# Crossover length of weak KPZ growth on a two-dimensional surface

A sticking coefficient that depends slightly on the local slope adds a term proportional to $(\nabla h)^2$ to the growth equation of a film. On a two-dimensional surface the effective strength of this term grows with the logarithm of the length scale. The scale at which it becomes strong is therefore exponentially large in the inverse coupling. The derivation goes from the beam to the growth equation, then to the scale dependence of its coefficients, and finally to the crossover length.

## 1. Premises and growth equation

Let $H_{\rm tot}(\mathbf x,t)$ be the film height above the horizontal plane, with $\mathbf x=(x_1,x_2)$. The premises are:

1. A vertical beam delivers $F$ atoms per horizontal area and time. Atoms that do not stick leave for good.
2. Slopes are small, and the sticking coefficient is $s=s_0(1+\sigma|\nabla H_{\rm tot}|^2)$ with $s\le 1$. Reflection symmetry excludes a term linear in the slope.
3. Relaxation of the surface contributes $\nu\nabla^2H_{\rm tot}$ with $\nu>0$. Surface properties are isotropic in the plane, and terms with more derivatives are dropped.
4. Arrivals and sticking events are independent, so the number of atoms that stick is Poisson distributed.
5. The continuum description starts at a length $a$. Wavevectors run up to $\Lambda=\pi/a$, and a wavevector $k$ is assigned the length $L=\pi/k$.

With the atomic volume $\Omega$, a flat film grows at the rate $R=F\Omega s_0$. Subtracting this growth, $h=H_{\rm tot}-Rt$, gives the Kardar–Parisi–Zhang (KPZ) equation

$$\partial_t h=\nu\nabla^2h+\frac{\lambda}{2}(\nabla h)^2+\eta,\qquad \lambda=2R\sigma .$$

The noise strength follows from counting. On an area $A$ during a time $\tau$, the mean number of atoms that stick is $RA\tau/\Omega$, and for a Poisson distribution the variance equals the mean. The deposited volume then has the variance $\Omega^2\cdot RA\tau/\Omega=\Omega RA\tau$. White noise with

$$\langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=2D\,\delta^2(\mathbf x-\mathbf x')\,\delta(t-t')$$

gives the variance $2DA\tau$. Hence $D=\Omega R/2$, taken at zero slope.

The coefficients have the units $[\nu]=\mathrm{m^2/s}$, $[\lambda]=\mathrm{m/s}$ and $[D]=\mathrm{m^4/s}$. The combination

$$g=\frac{\lambda^2D}{\nu^3}$$

is therefore a pure number. It contains $\lambda^2$, so the sign of $\sigma$ does not matter.

## 2. The linear surface

For $\lambda=0$ each Fourier mode obeys $\partial_th_{\mathbf k}=-\nu k^2h_{\mathbf k}+\eta_{\mathbf k}$. The spectrum $S$ is defined by $\langle h_{\mathbf k}h_{\mathbf k'}\rangle=(2\pi)^2\delta^2(\mathbf k+\mathbf k')S(\mathbf k)$. Starting from a flat surface,

$$S(k,t)=2D\int_0^t e^{-2\nu k^2(t-s)}ds=\frac{D}{\nu k^2}\left(1-e^{-2\nu k^2t}\right).$$

In the stationary state, the correlation of a mode at two times separated by $\tau$ is

$$C_k(\tau)=\frac{D}{\nu k^2}\,e^{-\nu k^2|\tau|}.$$

## 3. Removing a thin shell of short waves

Let $\ell=\ln(\Lambda/k)$. Suppose that all modes with wavevectors above $\Lambda e^{-\ell}$ have been averaged out, and that $\nu,\lambda,D$ denote the coefficients at this stage. The next shell is

$$\Lambda e^{-\ell-d\ell}<k<\Lambda e^{-\ell}.$$

Consider waves $H$ much longer than those of the shell, and write $h=H+f$, where $f$ holds the shell modes. The products of one such wave and one shell mode have no long-wave part, so

$$\partial_tH=\nu\nabla^2H+\frac{\lambda}{2}(\nabla H)^2+\frac{\lambda}{2}(\nabla f)^2+\eta_H,$$

$$\partial_tf=\nu\nabla^2f+\lambda\nabla H\cdot\nabla f+\eta_f .$$

In the first equation the long-wave part of $(\nabla f)^2$ is meant. The term quadratic in $f$ is omitted from the second equation because it brings a further loop and thus a higher power of $g$. This is the one-loop truncation. The shell modes now act on $H$ in three ways.

### 3a. Slope: $\lambda$ stays unchanged

Let $H$ have a uniform slope $\mathbf m$. The shell equation then contains the drift term $\lambda\mathbf m\cdot\nabla f$. Define $f'(\mathbf x,t)=f(\mathbf x-\lambda\mathbf m t,t)$. Differentiation gives

$$\partial_tf'=\nu\nabla^2f'+\eta'_f,\qquad \eta'_f(\mathbf x,t)=\eta_f(\mathbf x-\lambda\mathbf mt,t).$$

The noise is uncorrelated in time, so the shift has no effect on its covariance: at $t=t'$ both points are shifted equally. Hence $\langle(\nabla f)^2\rangle$ does not depend on $\mathbf m$. The shell adds a constant growth rate, which a moving frame absorbs, and no term proportional to $m^2$. Therefore $d\lambda/d\ell=0$.

### 3b. Curvature: $\nu$ stays unchanged in two dimensions

Let $H=\tfrac12\mathbf x\cdot M\mathbf x$ with a constant symmetric matrix $M$. This represents a long wave whose curvature varies little over the lengths and relaxation times of the shell. The shell equation becomes

$$\partial_tf=\nu\nabla^2f+\lambda(M\mathbf x)\cdot\nabla f+\eta_f .$$

For the equal-time correlation $C(\mathbf r)=\langle f(\mathbf x+\mathbf r)f(\mathbf x)\rangle$, the drift terms at the two points combine into a term that depends on $\mathbf r$ alone:

$$\partial_tC=2\nu\nabla^2C+\lambda(M\mathbf r)\cdot\nabla C+2D\,\delta^2(\mathbf r).$$

In Fourier space $\nabla\to i\mathbf k$ and $\mathbf r\to i\nabla_{\mathbf k}$. The stationary spectrum obeys

$$2\nu k^2S+\lambda\left[(\operatorname{tr}M)S+\mathbf k\cdot M\nabla_{\mathbf k}S\right]=2D .$$

The convention for the shell is that this spectrum continues smoothly across its edges, and the shell selects the wavevectors over which $k^2S$ is summed. To zeroth order in $M$, $S_0=D/(\nu k^2)$ and $\nabla_{\mathbf k}S_0=-2D\mathbf k/(\nu k^4)$. To first order,

$$S_1=-\frac{\lambda D}{2\nu^2k^4}\left[\operatorname{tr}M-\frac{2\,\mathbf k\cdot M\mathbf k}{k^2}\right].$$

Take axes along the eigenvectors of $M$, with eigenvalues $m_1,m_2$, and let $\varphi$ be the angle of $\mathbf k$. The bracket is

$$m_1+m_2-2(m_1\cos^2\varphi+m_2\sin^2\varphi)=(m_2-m_1)\cos2\varphi,$$

and its average over $\varphi$ is zero. Hence $\langle(\nabla f)^2\rangle=\int k^2S\,d^2k/(2\pi)^2$ has no part linear in $\nabla^2H=\operatorname{tr}M$. Therefore $d\nu/d\ell=0$.

### 3c. Fluctuation: $D$ grows

At $H=0$ the quadratic term fluctuates about its mean and acts on the long waves as additional noise,

$$\delta\eta=\frac{\lambda}{2}\left[(\nabla f)^2-\langle(\nabla f)^2\rangle\right].$$

Its strength at long wavelength and low frequency is the integral of its covariance over distance and time, which equals $2\,\delta D$. The field $f$ is Gaussian, so Wick's theorem gives

$$\left\langle(\nabla f)^2_1(\nabla f)^2_2\right\rangle-\left\langle(\nabla f)^2\right\rangle^2=2\sum_{ij}G_{ij}^2,\qquad G_{ij}=\langle\partial_if_1\,\partial_jf_2\rangle .$$

The Fourier transform of $G_{ij}$ is $k_ik_jC_k(\tau)$. With Parseval's theorem and $\sum_{ij}(k_ik_j)^2=k^4$,

$$2\,\delta D=\frac{\lambda^2}{4}\cdot2\int_{\rm shell}\frac{d^2k}{(2\pi)^2}\,k^4\int_{-\infty}^{\infty}C_k(\tau)^2d\tau .$$

The time integral is

$$\int_{-\infty}^{\infty}C_k^2\,d\tau=\frac{D^2}{\nu^2k^4}\cdot\frac{1}{\nu k^2}.$$

The remaining shell integral is $\int d^2k/[(2\pi)^2k^2]=d\ell/(2\pi)$. It follows that

$$\delta D=\frac{\lambda^2D^2}{8\pi\nu^3}\,d\ell=\frac{g}{8\pi}\,D\,d\ell .$$

The higher cumulants of $\delta\eta$ and its dependence on wavevector and frequency are dropped, in keeping with the form of the growth equation.

## 4. Flow of the coupling

With $\nu$ and $\lambda$ constant, $g$ changes in proportion to $D$:

$$\boxed{\frac{dg}{d\ell}=\frac{g^2}{8\pi}}$$

Here $\ell=\ln b$, where $b=L/a$ is the ratio of the length considered to the starting length. A rescaling of lengths, heights and times would leave this equation unchanged, because $g$ is dimensionless in two dimensions.

The equation has no term linear in $g$, so the nonlinearity is marginal. The quadratic term is positive, so the nonlinearity gains strength with length: it is marginally relevant. Separating the variables with $g(0)=g_0$ gives

$$\frac1{g_0}-\frac1{g(\ell)}=\frac{\ell}{8\pi},\qquad g(\ell)=\frac{g_0}{1-g_0\ell/(8\pi)} .$$

## 5. Roughness and crossover length

The mode at $k=\Lambda e^{-\ell}$ feels the noise strength $D(\ell)=D_0\,g(\ell)/g_0$. To leading order its stationary spectrum is

$$S(k)=\frac{D(\ell)}{\nu k^2}.$$

A self-affine surface with roughness exponent $\chi$ has $S\propto k^{-2-2\chi}$, so that $k^2S\propto e^{2\chi\ell}$. The local exponent of the growing film is therefore

$$\chi_{\rm loc}(\ell)=\frac12\frac{d\ln D}{d\ell}=\frac{g(\ell)}{16\pi}.$$

For weak coupling this exponent is close to zero, and the roughness is logarithmic. The height variance from lengths between $a$ and $L=ae^{\ell}$ is

$$W^2=\frac{1}{2\pi\nu}\int_0^{\ell}D(\ell')\,d\ell'=\frac{4D_0}{\nu g_0}\ln\frac{1}{1-g_0\ell/(8\pi)} .$$

For $g_0\ell\ll8\pi$ it reduces to the linear result $D_0\ell/(2\pi\nu)$.

Power-law roughness with a fixed exponent needs a coupling that has reached some fixed value $g_c$, whatever the small initial value $g_0$. The solution of the flow places this at

$$\xi_c=a\exp\left(\frac{8\pi}{g_0}-\frac{8\pi}{g_c}\right).$$

The choice of $g_c$ changes the prefactor and leaves the dependence on $g_0$ untouched. Thus

$$\boxed{\xi\sim a\,\exp\left(\frac{8\pi}{g_0}\right)=a\,\exp\left(\frac{8\pi\nu^3}{\lambda^2D_0}\right)}$$

A natural threshold is $g_c=8\pi$, where $d\ln D/d\ell=1$. It gives $\xi_c=a\,e^{8\pi/g_0-1}$. At this threshold the one-loop equation is extrapolated to strong coupling, so $\xi_c$ is an estimate of scale.

The effect of a next-order term can be read off from the model flow $dg/d\ell=(g^2/8\pi)(1+cg)$, with $1+cg>0$ on the whole path. Integration from $g_0$ to $g_c$ gives

$$\ln\frac{\xi_c}{a}=8\pi\left[\frac1{g_0}-\frac1{g_c}-c\ln\frac{g_c(1+cg_0)}{g_0(1+cg_c)}\right].$$

For $g_0\to0$ the first term dominates. The added term multiplies the length by a power of $g_0$, and the leading exponent $8\pi/g_0$ remains.

## 6. Numerical illustration: a model film

Inserting $\lambda=2R\sigma$ and $D_0=\Omega R/2$ gives

$$g_0=\frac{2\Omega R^3\sigma^2}{\nu^3}.$$

A model film grows at 0.1 nm/s to a thickness of 1000 nm. The assumed parameters are an atomic volume of 0.02 nm³, a relaxation coefficient $\nu$ of 0.02 nm²/s, a starting length $a$ of 2 nm and a sticking parameter $\sigma$ of 0.3. The results belong to this model.

**Slope check.** The linear surface has the mean square slope

$$\langle(\nabla h)^2\rangle=\int_{k<\Lambda}\frac{d^2k}{(2\pi)^2}\frac{D_0}{\nu}=\frac{\pi D_0}{4\nu a^2}.$$

The root mean square slope is 0.0991, and the mean relative change of the sticking coefficient is 0.295 %. The sticking coefficient is thus slightly slope-dependent.

**Coupling and crossover.** The coefficients are $\lambda$ = 0.0600 nm/s and $D_0$ = 0.00100 nm⁴/s. The table compares the film with one whose sticking parameter is doubled. Since $g_0\propto\sigma^2$, doubling $\sigma$ divides the exponent by four.

| $\sigma$ | $g_0$ | $8\pi/g_0$ | $\xi_c$ in m |
|---|---|---|---|
| 0.3 | 0.450 | 55.9 | 1.33 × 10¹⁵ |
| 0.600 | 1.80 | 14.0 | 8.52 × 10⁻⁴ |

**Length reached during growth.** Growth lasts $t$ = 10000 s. Modes with $\nu k^2t\ge1$ have attained at least the fraction $1-e^{-2}$ of their stationary linear spectrum. They extend up to the length

$$L_t=\pi\sqrt{\nu t},$$

which is 44.4 nm. At this length $\ell$ = 3.10, and the nonlinearity has raised the effective noise strength by the factor 1.06. With the stationary spectrum assigned to all lengths from $a$ to $L_t$, the roughness $W$ is 0.159 nm, against 0.157 nm for $\lambda=0$.

**Thickness needed.** Setting $L_t=\xi_c$ gives the thickness $R\xi_c^2/(\pi^2\nu)$. Even for the doubled sticking parameter this is 368 m. Both model films therefore end their growth in the regime of logarithmic roughness, far below the crossover to KPZ roughness.

The crossover length falls steeply as the sticking parameter rises, and it meets the length $L_t$ reached during growth only at $\sigma$ = 1.11. The curve shows $\xi_c$ for the threshold $g_c=8\pi$, with $R$ = 0.1 nm/s, $\Omega$ = 0.02 nm³, $\nu$ = 0.02 nm²/s and $a$ = 2 nm held fixed. The horizontal line marks $L_t$ for the film thickness of 1000 nm.

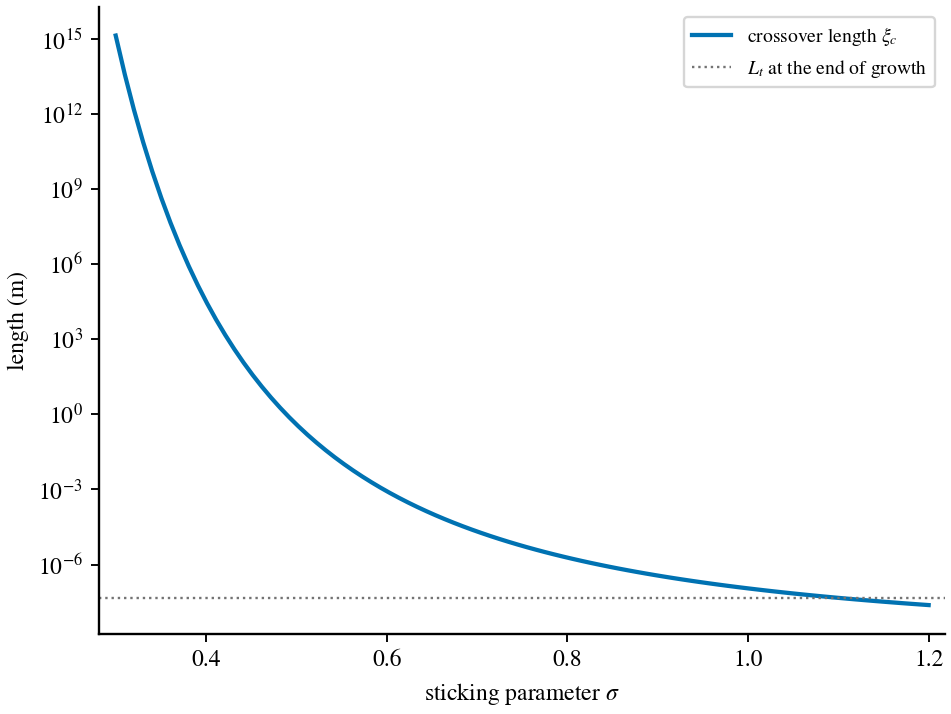

